\appendix
\section{Frequency pulling in a hydrogen maser: parameters from tuning data}

\subsection{Data and question}

A hydrogen maser oscillates at the frequency $\nu$ on a homogeneously broadened atomic line centred at $\nu_a$, inside a cavity with its resonance at $\nu_c$. The model maser treated here is observed through the beat frequency $f=\nu-\nu_r$, where $\nu_r$ is the fixed frequency of a synthesizer set below the maser. The cavity is tuned by a control with reading $x$. A change of $x$ equals the change of $\nu_c$, but the zero of the scale is unknown.

Two runs, A and B, are made at different fluxes of the atomic beam. In the model, collisions between atoms add to the relaxation of the atomic polarization, so the line has different widths $\Delta\nu_A$ and $\Delta\nu_B$ in the two runs, while $\nu_a$ stays the same. All widths are full widths at half maximum in ordinary frequency.

The readings in Table~\ref{tab:data} are made for this exercise and rounded as data are. Each beat reading has an independent, normally distributed error of zero mean and standard deviation $\sigma=$ 0.0005 Hz, which includes the rounding. The settings $x$ have no random error. A separate reading with the beam off, also made for the exercise, gives the cavity width $\Delta\nu_c$ as 28.4 kHz with a standard uncertainty of 0.2 kHz. This width is the same in both runs.

\begin{table}[h]
\caption{Beat frequency against cavity setting.}
\label{tab:data}
\begin{tabular}{ccc}
$x$ (kHz) & $f$, run A (Hz) & $f$, run B (Hz)\\
\hline
-8 & 0.4899 & 0.0961\\
-4 & 0.6016 & 0.3788\\
0 & 0.7149 & 0.6596\\
4 & 0.8279 & 0.9412\\
8 & 0.9397 & 1.2237
\end{tabular}
\end{table}

Four quantities are sought: the line position $f_a=\nu_a-\nu_r$, the setting $x_0$ at which $\nu_c=\nu_a$, and the two line widths.

\subsection{The pulling formula}

Let $a$ be the complex amplitude of the cavity field, $p$ the suitably phased and scaled atomic polarization, $D>0$ the population inversion, and $g$ a real coupling constant. For widths and detunings small compared with $\nu_a$, the rotating-wave equations for a line of width $\Delta\nu_a$ are
\begin{equation}
\begin{aligned}
\dot a&=-(\pi\Delta\nu_c+2\pi i\nu_c)\,a+g\,p,\\
\dot p&=-(\pi\Delta\nu_a+2\pi i\nu_a)\,p+g\,D\,a .
\end{aligned}
\label{eq:motion}
\end{equation}
In steady oscillation $D$ is constant, and $a$ and $p$ vary as $e^{-2\pi i\nu t}$. Elimination of $p$ gives
\begin{equation}
[\pi\Delta\nu_c+2\pi i(\nu_c-\nu)]\,[\pi\Delta\nu_a+2\pi i(\nu_a-\nu)]=g^2D .
\label{eq:steady}
\end{equation}
The right side is real. The imaginary part of the left side must therefore vanish,
\begin{equation}
\Delta\nu_c(\nu_a-\nu)+\Delta\nu_a(\nu_c-\nu)=0 ,
\label{eq:phase}
\end{equation}
which yields
\begin{equation}
\nu=\frac{\Delta\nu_a\,\nu_c+\Delta\nu_c\,\nu_a}{\Delta\nu_a+\Delta\nu_c}.
\label{eq:pull}
\end{equation}
Each resonance is weighted by the width of the other, so the narrower one has the greater weight. The real part of Eq.~\eqref{eq:steady} fixes the inversion:
\begin{equation}
g^2D=\pi^2\Delta\nu_a\Delta\nu_c\left[1+\frac{4(\nu_c-\nu_a)^2}{(\Delta\nu_a+\Delta\nu_c)^2}\right].
\label{eq:threshold}
\end{equation}
Neither the pump rate nor $D$ appears in Eq.~\eqref{eq:pull}. At fixed widths the frequency is thus the same for every pump rate that sustains the steady state. A change of beam flux moves $\nu$ in this model through $\Delta\nu_a$ alone.

\subsection{From two straight lines to four parameters}

Since $\nu_c-\nu_a=x-x_0$, Eq.~\eqref{eq:pull} becomes, for run $k=A,B$,
\begin{equation}
f=f_a+s_k(x-x_0),\qquad s_k=\frac{\Delta\nu_k}{\Delta\nu_k+\Delta\nu_c}.
\label{eq:line}
\end{equation}
Each run is a straight line $f=m_k+s_kx$ with $m_k=f_a-s_kx_0$. One run gives $f_a$ and $x_0$ in this single combination and cannot separate them. Two runs with $s_A\ne s_B$ do separate them, because both lines pass through the point $(x_0,f_a)$:
\begin{equation}
x_0=\frac{m_A-m_B}{s_B-s_A},\qquad
f_a=\frac{m_As_B-m_Bs_A}{s_B-s_A}.
\label{eq:cross}
\end{equation}
Inversion of the slope in Eq.~\eqref{eq:line} gives the widths,
\begin{equation}
\Delta\nu_k=\Delta\nu_c\,\frac{s_k}{1-s_k}.
\label{eq:width}
\end{equation}

The five settings have zero mean, so least squares gives
\begin{equation}
m_k=\frac15\sum_i f_{ki},\qquad
s_k=\frac1S\sum_i x_if_{ki},\qquad S=\sum_i x_i^2 .
\label{eq:fit}
\end{equation}
For run A the intercept is 0.71480 Hz and the slope is 0.02815 Hz per kHz. For run B they are 0.65988 Hz and 0.07044 Hz per kHz. As pure numbers both slopes are below $10^{-4}$. The cavity is therefore far broader than the line, and the maser stays close to $\nu_a$ while the cavity moves by kilohertz.

The sum of the squared residuals of both runs, divided by $\sigma^2$, is 6.76. Ten readings and four fitted numbers leave six degrees of freedom, for which this sum has expectation 6 and standard deviation $\sqrt{12}$. The value found lies within one standard deviation of the expectation, so the scatter is consistent with two straight lines and the stated $\sigma$.

The two fitted lines cross at a single point, whose coordinates are the setting $x_0$ and the line position $f_a$ of Eq.~\eqref{eq:cross}. The figure shows them with the readings of Table~\ref{tab:data}, as beat frequency against cavity setting, with the beam flux held fixed within each run. Run B, with the broader atomic line, has the steeper slope.

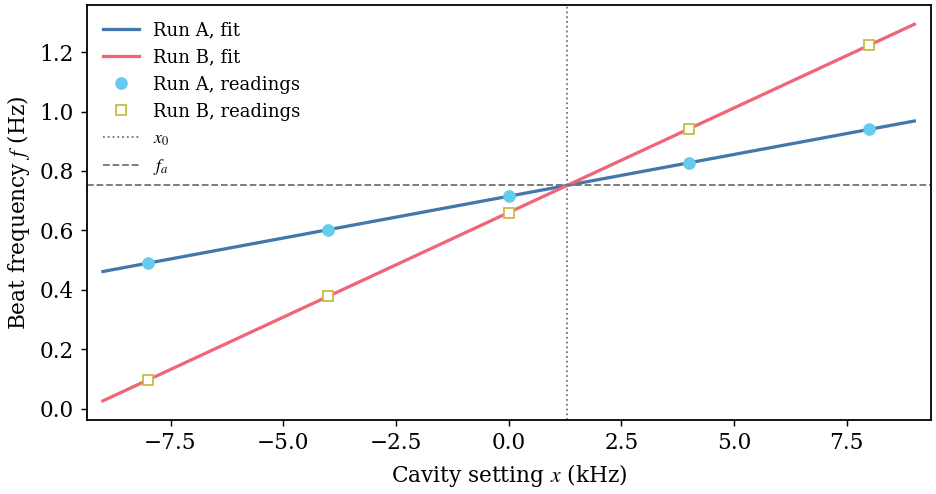

Equations~\eqref{eq:cross} and \eqref{eq:width} now give the values in Table~\ref{tab:result}. Their uncertainties are derived in the next subsection.

\begin{table}[h]
\caption{Inferred parameters and standard uncertainties.}
\label{tab:result}
\begin{tabular}{lcc}
Parameter & Value & Uncertainty\\
\hline
$f_a$ (Hz) & 0.75135 & 0.00041\\
$x_0$ (kHz) & 1.2986 & 0.0077\\
$\Delta\nu_A$ (Hz) & 0.7994 & 0.0057\\
$\Delta\nu_B$ (Hz) & 2.0006 & 0.0141\\
$\Delta\nu_B/\Delta\nu_A$ & 2.5026 & 0.0038
\end{tabular}
\end{table}

With these parameters, Eq.~\eqref{eq:threshold} states how much inversion the detuned cavity demands. At the setting farthest from $x_0$, run A needs 1.43 times the inversion that it needs at $x_0$.

\subsection{How errors in the data carry through}

The errors are carried to first order. Because the settings have zero mean, the errors of $m_k$ and $s_k$ are uncorrelated, with variances
\begin{equation}
u^2(m_k)=\frac{\sigma^2}{5},\qquad u^2(s_k)=\frac{\sigma^2}{S}.
\label{eq:uline}
\end{equation}
Let $\epsilon_k=\delta m_k+x_0\,\delta s_k$ be the error of line $k$ at the abscissa $x_0$. Differentiation of $m_A+s_Ax_0=m_B+s_Bx_0$ gives
\begin{equation}
\delta x_0=\frac{\epsilon_A-\epsilon_B}{s_B-s_A}.
\label{eq:dx}
\end{equation}
Insertion into $\delta f_a=\epsilon_A+s_A\,\delta x_0$ gives
\begin{equation}
\delta f_a=\frac{s_B\epsilon_A-s_A\epsilon_B}{s_B-s_A}.
\label{eq:df}
\end{equation}
The two runs are independent, and each $\epsilon_k$ has the variance $\sigma^2(1/5+x_0^2/S)$. Hence
\begin{equation}
u(x_0)=\frac{\sqrt2\,\sigma}{|s_B-s_A|}\sqrt{\frac15+\frac{x_0^2}{S}},
\label{eq:ux}
\end{equation}
\begin{equation}
u(f_a)=\sigma\,\frac{\sqrt{s_A^2+s_B^2}}{|s_B-s_A|}\sqrt{\frac15+\frac{x_0^2}{S}}.
\label{eq:uf}
\end{equation}
With $\rho=s_B/s_A>1$, the factor that contains the slopes in Eq.~\eqref{eq:uf} is $\sqrt{1+\rho^2}/(\rho-1)$. It diverges as $\rho\to1$, falls steadily as $\rho$ grows, and tends to 1. Here it equals 1.79. At fixed $x_0$, $S$ and $\sigma$, a larger contrast between the line widths therefore determines the line position better.

For the widths, the logarithmic differential of Eq.~\eqref{eq:width} is
\begin{equation}
\frac{\delta\Delta\nu_k}{\Delta\nu_k}=\frac{\delta\Delta\nu_c}{\Delta\nu_c}+\frac{\delta s_k}{s_k(1-s_k)} .
\label{eq:dw}
\end{equation}
The cavity reading is independent of the beat readings, so the two terms add in quadrature:
\begin{equation}
\frac{u^2(\Delta\nu_k)}{\Delta\nu_k^2}=\frac{u^2(\Delta\nu_c)}{\Delta\nu_c^2}+\frac{\sigma^2}{S\,s_k^2(1-s_k)^2}.
\label{eq:uw}
\end{equation}
In both runs the cavity term is the larger one. It is common to the two widths and cancels in their ratio $q=\Delta\nu_B/\Delta\nu_A$, for which
\begin{equation}
\frac{u^2(q)}{q^2}=\frac{\sigma^2}{S}\left[\frac{1}{s_A^2(1-s_A)^2}+\frac{1}{s_B^2(1-s_B)^2}\right].
\label{eq:uq}
\end{equation}
The ratio consequently has a smaller relative uncertainty than either width.

The line position is also insensitive to the calibration of the tuning scale. Let the true setting be $x=\alpha+\beta x'$, with $x'$ the reading and $\beta\neq0$. The line then has the slope $\beta s_k$ and the intercept $m_k+\alpha s_k$ in terms of $x'$. In Eq.~\eqref{eq:cross} the terms with $\alpha$ cancel in the numerator of $f_a$, and the factor $\beta$ cancels in the quotient. Neither a zero error nor a scale error common to both runs changes $f_a$, and $\Delta\nu_c$ does not enter it.

\subsection{What the straight lines cannot tell}

Suppose that the line centre shifts in proportion to its width, $\nu_a=\nu_0+\kappa\Delta\nu_a$, with the same constant $\kappa$ in both runs. Equation~\eqref{eq:pull} then becomes
\begin{equation}
\nu=\nu_0+\frac{\Delta\nu_a}{\Delta\nu_a+\Delta\nu_c}\left(\nu_c-\nu_0+\kappa\Delta\nu_c\right).
\label{eq:shift}
\end{equation}
The two runs still give straight lines with the same slopes, and these cross at $\nu=\nu_0$, where $\nu_c=\nu_0-\kappa\Delta\nu_c$. The data do not determine $\kappa$. The crossing gives the line frequency extrapolated to zero width, and $f_a$ in Table~\ref{tab:result} is the common line position of both runs on the premise $\kappa=0$.

A slope measured near line centre does not reveal the shape of the line either. Consider an unsaturated Doppler line: a Gaussian distribution $G(\nu')$ of atomic frequencies about $\nu_a$, of full width $\Delta\nu_D$, with the same $D$ for all atoms and a homogeneous width that tends to zero. In place of Eq.~\eqref{eq:steady},
\begin{equation}
\pi\Delta\nu_c+2\pi i(\nu_c-\nu)=g^2D\left[\frac{G(\nu)}{2}-\frac{i}{2\pi}\,\mathrm{P}\!\!\int\frac{G(\nu')\,d\nu'}{\nu'-\nu}\right],
\label{eq:doppler}
\end{equation}
where P denotes the principal value. The Gaussian has the variance $\sigma_D^2=\Delta\nu_D^2/(8\ln2)$. To first order in $\nu-\nu_a$, the principal-value integral is $-(\nu-\nu_a)/\sigma_D^2$, and $G(\nu)$ is $1/(\sqrt{2\pi}\,\sigma_D)$. The ratio of imaginary to real part then gives
\begin{equation}
\nu-\nu_c=\frac{\Delta\nu_c}{w}(\nu_a-\nu),\qquad
w=\frac{\Delta\nu_D}{2}\sqrt{\frac{\pi}{\ln2}} .
\label{eq:w}
\end{equation}
This is Eq.~\eqref{eq:phase} with $\Delta\nu_a$ replaced by $w$, which is 1.06 times $\Delta\nu_D$. One central slope therefore fits a Lorentzian line of width $w$ and a Gaussian line of width $\Delta\nu_D$ equally well. To first order in $\Delta\nu_c/\Delta\nu_D$, the opposite limit to that of the maser, Eq.~\eqref{eq:w} reduces to
\begin{equation}
\nu-\nu_c=2\sqrt{\frac{\ln2}{\pi}}\,\frac{\Delta\nu_c}{\Delta\nu_D}\,(\nu_a-\nu_c).
\label{eq:goodcavity}
\end{equation}
The widths in Table~\ref{tab:result} accordingly rest on the premise of a homogeneous Lorentzian line.